Pressure coefficient of the E0 gap and its sublinearity: comments on the statement

The statement. At fixed temperature, let P be the hydrostatic pressure, V the volume and V0 its value at P = 0. Write θ = ln(V/V0), so that compression means θ < 0. Let B be the isothermal bulk modulus at P = 0, B′ its pressure derivative there, and E_g0 the gap at P = 0. With a = dE_g/dθ at θ = 0:

(1) dE_g/dP = −a/B at P = 0.
(2) E_g(P) = E_g0 − (a/B′) ln(1 + B′P/B).
(3) The coefficient of P² in (2) is aB′/(2B²).

Line (1) is the chain rule, because dθ/dP = −1/B. Line (2) rests on two premises: the gap is linear in θ, and the bulk modulus at pressure P is B + B′P with constant B′ > 0 (Murnaghan).

Comment 1, on "a": which sign does the valence edge carry?

Both edges are counted as electron energies: a_c = dE_c/dθ and a_v = dE_v/dθ. Since E_g = E_c − E_v, it follows that a = a_c − a_v. If the valence shift is written with the opposite sign, as −ã_v θ, then ã_v = −a_v and the same a reads a_c + ã_v. Adding one constant to both a_c and a_v moves the two edges together and leaves a unchanged. A pressure coefficient of the gap therefore fixes the difference, but neither edge separately.

Comment 2, on "the gap": why are two levels enough?

E0 is the direct gap at Γ between the fourfold Γ8+ valence edge and the twofold Γ7− conduction edge. Hydrostatic strain keeps every operation of the cubic point group. It therefore splits neither multiplet, and it does not couple the two, which differ in parity. Each edge is a single function of V. A change of the spin-orbit splitting with volume is part of E_v(V), and its slope is contained in a_v. One level for each edge carries all that the gap needs.

Comment 3, on (2): the smallest model that gives it exactly

Take two levels and one volume coordinate v = V/V0. With the valence edge at P = 0 as the zero of energy, the level matrix is diagonal:

H(θ) = diag(E_g0 + a_c θ, a_v θ), θ = ln v.

The crystal's ground-state free energy per reference volume V0, up to a constant, is

U(v) = (B/B′) [v + v^(1−B′)/(B′ − 1)], B′ > 0, B′ ≠ 1.

U includes the filled valence states, so the lower level exerts no further force of its own. At pressure P the volume minimises U(v) + Pv. The first derivative vanishes when

(B/B′)(1 − v^(−B′)) + P = 0, hence v^(−B′) = 1 + B′P/B.

The second derivative, B v^(−B′−1), is positive, so for P ≥ 0 this is the one minimum. The bulk modulus at that volume is v U″(v) = B v^(−B′) = B + B′P, which is the Murnaghan premise. Taking the logarithm gives

θ(P) = −(1/B′) ln(1 + B′P/B).

The difference of the two levels is E_g0 + (a_c − a_v)θ. Inserting θ(P) gives (2) with no expansion in P.

Comment 4, on the numbers: germanium data in the model

Two inputs are compiled values for Ge: the direct gap E_g0 = 0.8 eV (room temperature; Waroquiers 2013) and the bulk modulus B = 75.8 GPa (Toher 2017), both taken as zero-pressure values. Three parameters are assumed: a_c = −8 eV, a_v = 1 eV and B′ = 4. They give a = −9.0 eV. The results below are the model's.

Initial slope: −a/B = 119 meV/GPa.
Coefficient of P²: aB′/(2B²) = −3.13 meV/GPa².

The closed form (2), its tangent at P = 0, and its expansion through P² give:

P = 2 GPa: θ = -0.0251; closed form 1.0258 eV; tangent 1.0375 eV; through P² 1.0249 eV.
P = 4 GPa: θ = -0.0479; closed form 1.2309 eV; tangent 1.2749 eV; through P² 1.2248 eV.
P = 8 GPa: θ = -0.0880; closed form 1.5924 eV; tangent 1.7499 eV; through P² 1.5494 eV.

Comment 5, on "sublinear": what is proved, and for which signs?

Differentiating (2) twice gives

dE_g/dP = −a/(B + B′P), d²E_g/dP² = aB′/(B + B′P)².

For a < 0 and B′ > 0 the gap rises with pressure while its slope falls, at every P ≥ 0. That is the meaning of sublinear here. The crystal stiffens, so each further step of pressure buys a smaller step of θ.

The order of the three gap values in Comment 4 also follows. Put x = B′P/B > 0. The difference x − ln(1 + x) vanishes at x = 0 and has the derivative x/(1 + x) > 0. The difference ln(1 + x) − x + x²/2 vanishes there too and has the derivative x²/(1 + x) > 0. Hence

x − x²/2 < ln(1 + x) < x.

Multiplying by −a/B′, which is positive for a < 0, puts the closed form below the tangent and above the second-order expansion.

Comment 6, on (3): the general statement behind the model

Drop both premises of (2) and keep smooth functions E_g(θ) and θ(P). Let b = d²E_g/dθ² at θ = 0. From dθ/dP = −1/B(P) follows d²θ/dP² = B′/B² at P = 0. The chain rule then gives

d²E_g/dP² = b(dθ/dP)² + a d²θ/dP² = (b + aB′)/B².

The general coefficient of P² is therefore (aB′ + b)/(2B²). The two-level model has b = 0 and reproduces (3). The slope −a/B contains neither b nor B′, so model and general statement agree on it without either premise.

For a < 0 the gap starts out sublinear if b < −aB′. With the parameters of Comment 4 this bound is 36 eV.

Comment 7, on "linear in ln V": may another strain measure be used?

To first order, yes; at second order the choice changes the answer. Stretch every edge by the factor 1 + ε. Then V/V0 = (1 + ε)³, and the trace of the strain is

3ε = 3(e^(θ/3) − 1) = θ + θ²/6 + …

The relative volume change is

V/V0 − 1 = e^θ − 1 = θ + θ²/2 + …

A gap strictly linear in 3ε with coefficient a thus has b = a/3, and one strictly linear in V/V0 − 1 has b = a. By Comment 6 the coefficients of P² are:

linear in ln V: aB′/(2B²);
linear in 3ε: a(B′ + 1/3)/(2B²);
linear in V/V0 − 1: a(B′ + 1)/(2B²).

For the assumed B′ the second is 1.08 times the first, and the third is 1.25 times the first. A deformation potential used beyond first order needs its strain measure stated with it.

Comment 8, on "stiffening makes the gap sublinear": a two-site counterexample

Stiffening supplies the term aB′, but b can outweigh it. Take two sites with equal energy and a coupling t = (E_g0/2) v^(−m), m > 0:

H = [[0, t], [t, 0]].

Its levels are ±t, so the gap is 2t = E_g0 e^(−mθ). With the same Murnaghan volume,

E_g(P) = E_g0 (1 + B′P/B)^(m/B′).

Here a = −mE_g0 and b = m²E_g0. The coefficient of P² is E_g0 m(m − B′)/(2B²), in agreement with Comment 6. The gap is sublinear for m < B′, linear for m = B′ and superlinear for m > B′.

Choose m so that the initial slope equals that of Comment 4: m = −a/E_g0 = 11.2. This exceeds the assumed B′, and b = 101 eV exceeds the bound in Comment 6. At 8 GPa the two-site gap is 2.15 eV, above the common tangent at 1.75 eV, whereas the model linear in ln V gives 1.59 eV, below it. Both models have the same E_g0, a, B and B′. The sign of the curvature is thus decided by how the gap depends on volume as well as by the equation of state.

Comment 9, on "the pressure coefficient": tangent or chord?

Suppose a is extracted from two gap values, at zero pressure and at P, by setting the chord slope equal to −a*/B. Under (2) the result is

a* = −B [E_g(P) − E_g0]/P = a ln(1 + x)/x, x = B′P/B.

Since ln(1 + x) < x, the magnitude of a* is too small. At 8 GPa the model returns a* = −7.51 eV instead of −9 eV. The relation that removes this bias within the model is

a = −B′ [E_g(P) − E_g0]/ln(1 + B′P/B).

Comment 10, on the second-order formula: a maximum that is not there

Truncated after P², the gap has the slope −a/B + aB′P/B², which vanishes at P = B/B′. For a < 0 the truncated gap has a maximum there, at 18.9 GPa with the parameters of Comment 4. The closed form has the slope −a/(2B) at the same pressure, half its initial value, and keeps rising. The pressure B/B′ is also where x = 1, the radius of convergence of the power series of ln(1 + x). Adding further powers of P does not extend the expansion beyond it.

Pressure P is varied in the plot of the closed form (2), its tangent at P = 0 and its expansion through P², with E_g0 = 0.8 eV, a = −9.0 eV, B = 75.8 GPa and B′ = 4 held fixed. The truncated gap turns over at the marked pressure B/B′, while the closed form keeps rising below the tangent.

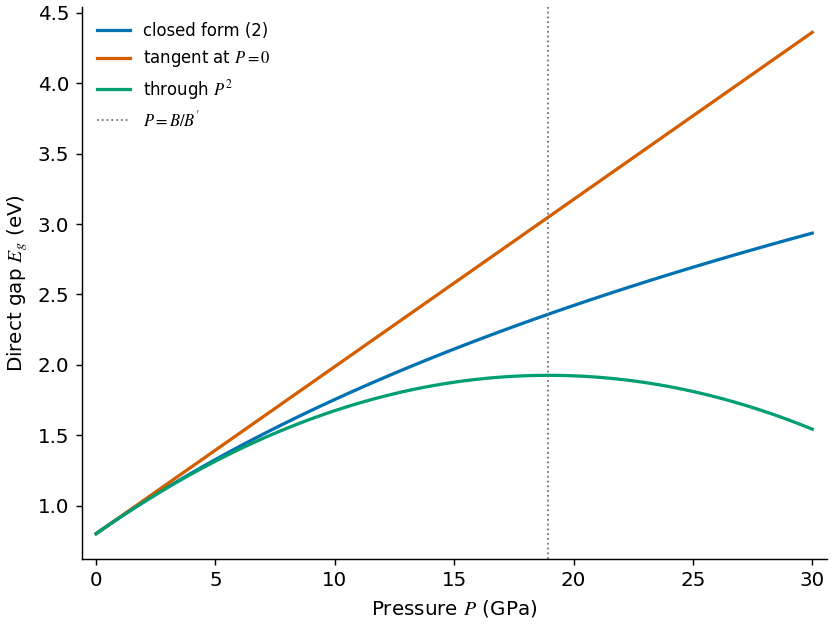

Comment 11, on "B": obtaining it from cubic elastic constants

Under an equal small strain ε along all three cubic axes, each normal stress is (C11 + 2C12)ε, and it equals −P. To first order θ = 3ε, so

B = −P/θ = (C11 + 2C12)/3.

The compiled values C11 = 129 GPa and C12 = 48 GPa for Ge (Råsander 2015) give B = 75 GPa. Putting this in place of the value in Comment 4, with a and B′ held fixed, raises the slope −a/B by 1.1 percent. The magnitude of the coefficient of P² rises by 2.1 percent, because B enters it squared.